\section*{Office hours: which Fresnel coefficient does a tilted facet use?}

\textbf{Student.} A Gaussian mode with $1/e$ field radius $w$ meets a cleaved facet whose normal makes an angle $\theta$ with the guide axis. The beam strikes at angle $\theta$, so I write
\begin{equation}
R_{\mathrm{axis}}=R_F(\theta)\,e^{-(kw\theta)^2},\qquad k=\frac{2\pi n}{\lambda},
\label{eq:axis}
\end{equation}
with $\theta$ in radians, $n$ the index of the guide and $\lambda$ the vacuum wavelength. What is there to question?

\textbf{Lecturer.} The assumption that every plane wave in the mode reflects with the coefficient of the axis. Let us find where it enters. Let $z$ be the guide axis and $x$ the lateral direction in the wafer plane, and let nothing vary along the growth direction $y$. Treat the guide as one lossless medium of index $n$, with air outside. The tilt is a rotation about $y$, and the facet crosses the axis at the origin. Write the mode there as plane waves at angles $\alpha$ to the axis:
\begin{equation}
\psi(x,z)=\int a(\alpha)\,e^{ik(x\sin\alpha+z\cos\alpha)}\,d\alpha,\qquad
a(\alpha)=e^{-(kw\alpha/2)^2}.
\end{equation}
Here $\psi$ is $E_y$ for s polarization and $H_y$ for p polarization. For $kw\gg1$ we may set $\sin\alpha\simeq\alpha$ and extend the limits to infinity, which gives $\psi(x,0)\propto e^{-x^2/w^2}$.

\textbf{Student.} Projecting the reflected field onto the backward mode should bring in obliquity factors. Are you dropping them?

\textbf{Lecturer.} They cancel. The power through a plane of constant $z$ is proportional to $\int \mathrm{Im}(\psi^*\partial_z\psi)\,dx$. The derivative supplies $k\cos\alpha$, and the $x$ integral supplies
\begin{equation}
2\pi\,\delta(k\sin\alpha-k\sin\alpha')=\frac{2\pi\,\delta(\alpha-\alpha')}{k\cos\alpha}.
\end{equation}
The power is therefore proportional to $\int a^2\,d\alpha$, and the projection uses the same plain integral over angle.

Now reflect one wave. Its direction is $(\sin\alpha,\cos\alpha)$ and the facet normal is $(\sin\theta,\cos\theta)$. Reversing the normal component gives
\begin{equation}
(\sin\alpha,\cos\alpha)\;\longrightarrow\;\bigl(\sin(\alpha-2\theta),\,-\cos(\alpha-2\theta)\bigr).
\end{equation}
The backward mode contains this direction with amplitude $a(\alpha-2\theta)$. The angle of incidence, with its sign, is $u=\alpha-\theta$. Hence the modal reflection amplitude is
\begin{equation}
\rho=\frac{\int r(\alpha-\theta)\,a(\alpha)\,a(\alpha-2\theta)\,d\alpha}{\int a^2(\alpha)\,d\alpha}.
\label{eq:rho}
\end{equation}
Your assumption enters here: you replace $r(\alpha-\theta)$ by $r(\theta)$ and take it outside the integral. The remaining overlap is $e^{-(kw\theta)^2/2}$, and squaring $\rho$ gives Eq.~(\ref{eq:axis}).

\textbf{Student.} That still looks reasonable. The spectrum is centred on the axis, and the axis has incidence angle $\theta$.

\textbf{Lecturer.} The incident power is centred there. The overlap has a different weight. Put $\alpha=u+\theta$:
\begin{equation}
a(u+\theta)\,a(u-\theta)=e^{-(kw\theta)^2/2}\,e^{-(kwu)^2/2}.
\end{equation}
The weight is centred on $u=0$, which is normal incidence on the facet. Its variance is
\begin{equation}
\langle u^2\rangle=\frac{1}{(kw)^2}.
\end{equation}

\textbf{Student.} So the light that returns to the mode does not sample the angle at which the beam arrives?

\textbf{Lecturer.} Its weight peaks at $\alpha=\theta$. That component meets the facet head-on and retraces its path, and the backward mode contains the returning direction with amplitude $a(-\theta)=a(\theta)$. The total reflected power is another quantity: its weight $a^2(\alpha)$ peaks at $\alpha=0$, where $|u|=\theta$. Your $R_F(\theta)$ belongs to that power.

\textbf{Student.} Then give me the correction, not just the picture.

\textbf{Lecturer.} Let $\sin t=n\sin u$, and choose the sign of the p coefficient so that both coefficients are positive at normal incidence:
\begin{equation}
r_s=\frac{n\cos u-\cos t}{n\cos u+\cos t},\qquad
r_p=\frac{n\cos t-\cos u}{n\cos t+\cos u}.
\end{equation}
To second order, $\cos u=1-u^2/2$ and $\cos t=1-n^2u^2/2$. Inserting these gives
\begin{equation}
r_{s,p}(u)=r_0\,(1\pm n u^2),\qquad r_0=\frac{n-1}{n+1},
\label{eq:fresnel}
\end{equation}
with the upper sign for s. Average over the Gaussian weight and square:
\begin{equation}
R_{s,p}=R_F(0)\left[1\pm\frac{2n}{(kw)^2}\right]e^{-(kw\theta)^2},\qquad R_F(0)=r_0^2.
\label{eq:final}
\end{equation}
Equation~(\ref{eq:fresnel}) also gives $R_F(\theta)=R_F(0)(1\pm2n\theta^2)$. Dividing, and keeping first order in $n\theta^2$ and $n/(kw)^2$, we get
\begin{equation}
\frac{R_{s,p}}{R_{\mathrm{axis}}}=1\mp2n\left[\theta^2-\frac{1}{(kw)^2}\right].
\label{eq:ratio}
\end{equation}

\textbf{Student.} At $\theta=0$ the bracket is negative. Is that a problem?

\textbf{Lecturer.} No, that is the normal facet. Turn $x$ into the growth direction to describe a slab mode confined there. Its TE field lies along the facet and is s polarized, while its TM mode is p polarized. Equation~(\ref{eq:final}) then puts $R_{\mathrm{TE}}$ above the plane-wave value and $R_{\mathrm{TM}}$ below it, by a fraction $2n/(kw)^2$ that grows as the mode is made narrower.

\textbf{Student.} And for the tilted facet of a GaAs/AlGaAs guide at 850 nm?

\textbf{Lecturer.} Take a model guide with an assumed index $n=3.5$, an assumed lateral field radius $w=1000$ nm and a tilt of 6$^\circ$. Then $kw=25.9$, and the angular standard deviation $1/(kw)$ is 2.21$^\circ$. The tilt exceeds it, so the shift of the sampled angle outweighs the spread. The two parts of the correction are
\begin{equation}
2n\theta^2=0.0768,\qquad \frac{2n}{(kw)^2}=0.0105.
\end{equation}
With $x$ back in the wafer plane, the epitaxial TE mode has its main electric field along $x$ and is p polarized at this facet. By Eq.~(\ref{eq:ratio}), its reflectivity lies 6.6\% above $R_{\mathrm{axis}}$. The epitaxial TM mode is s polarized and lies the same fraction below.

\textbf{Student.} You expanded the Fresnel coefficients. How do I know the expansion has not created the effect?

\textbf{Lecturer.} Integrate Eq.~(\ref{eq:rho}) numerically with the unexpanded coefficients, over seven standard deviations on each side of $u=0$. That interval stays inside the critical angle. The results are:
\begin{center}
\begin{tabular}{lcc}
 & p (epitaxial TE) & s (epitaxial TM)\\
\hline
$R_{\mathrm{axis}}$ (\%) & 0.0184 & 0.0217\\
$R$ from the integral (\%) & 0.0198 & 0.0202\\
Change from $R_{\mathrm{axis}}$ (\%) & 7.8 & -6.6\\
\end{tabular}
\end{center}
The signs agree with Eq.~(\ref{eq:ratio}), and the difference in size comes from the higher orders in angle.

The ratio $R/R_{\mathrm{axis}}$, with $R$ from the numerical integral, is plotted against the facet tilt for $n=3.5$, $w=1000$ nm and $\lambda=850$ nm. The two polarizations change order close to $\theta=1/(kw)$, here 2.21$^\circ$, where both ratios are near 1. At larger tilts the p curve rises above 1 and the s curve falls below it, so the axis formula errs in opposite directions for the two.

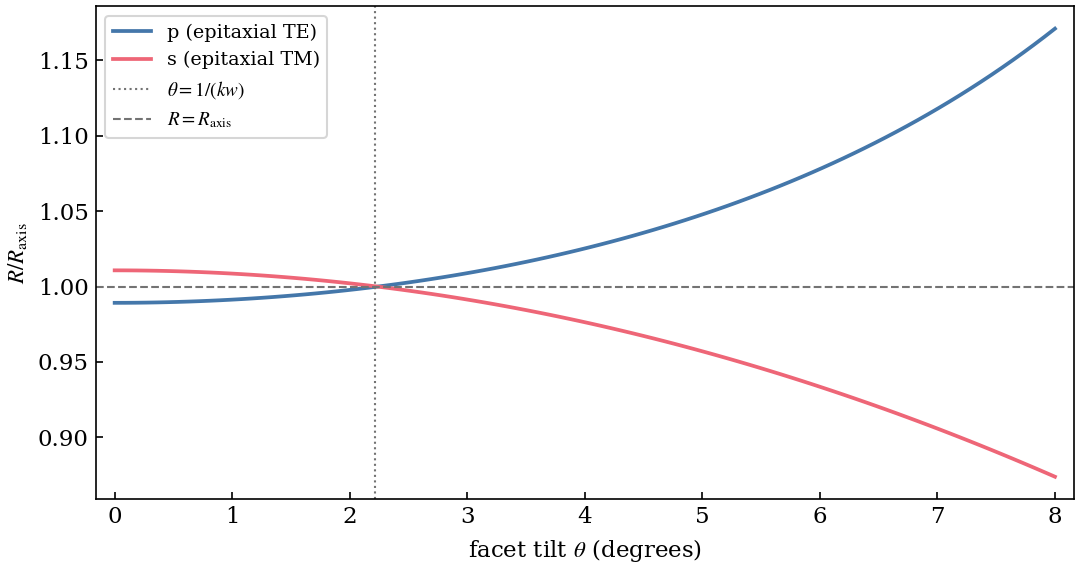

\textbf{Student.} The exponential has already reduced the reflectivity by a factor of 1540. Couldn't a small error in $w$ hide your correction?

\textbf{Lecturer.} Yes, and we can say how small. A fractional change $\delta$ in $w$ changes $\ln R$ by $-2(kw\theta)^2\delta$ to first order, through the exponential. Matching the size of the correction requires
\begin{equation}
|\delta|=\frac{n\left[\theta^2-1/(kw)^2\right]}{(kw\theta)^2}=0.00452.
\end{equation}
In this model, then, an error of 0.45\% in the mode radius shifts the predicted reflectivity as much as the first correction does. The correction still has its own signature: it has opposite signs for the two polarizations, whereas a common error in $w$ moves both reflectivities the same way.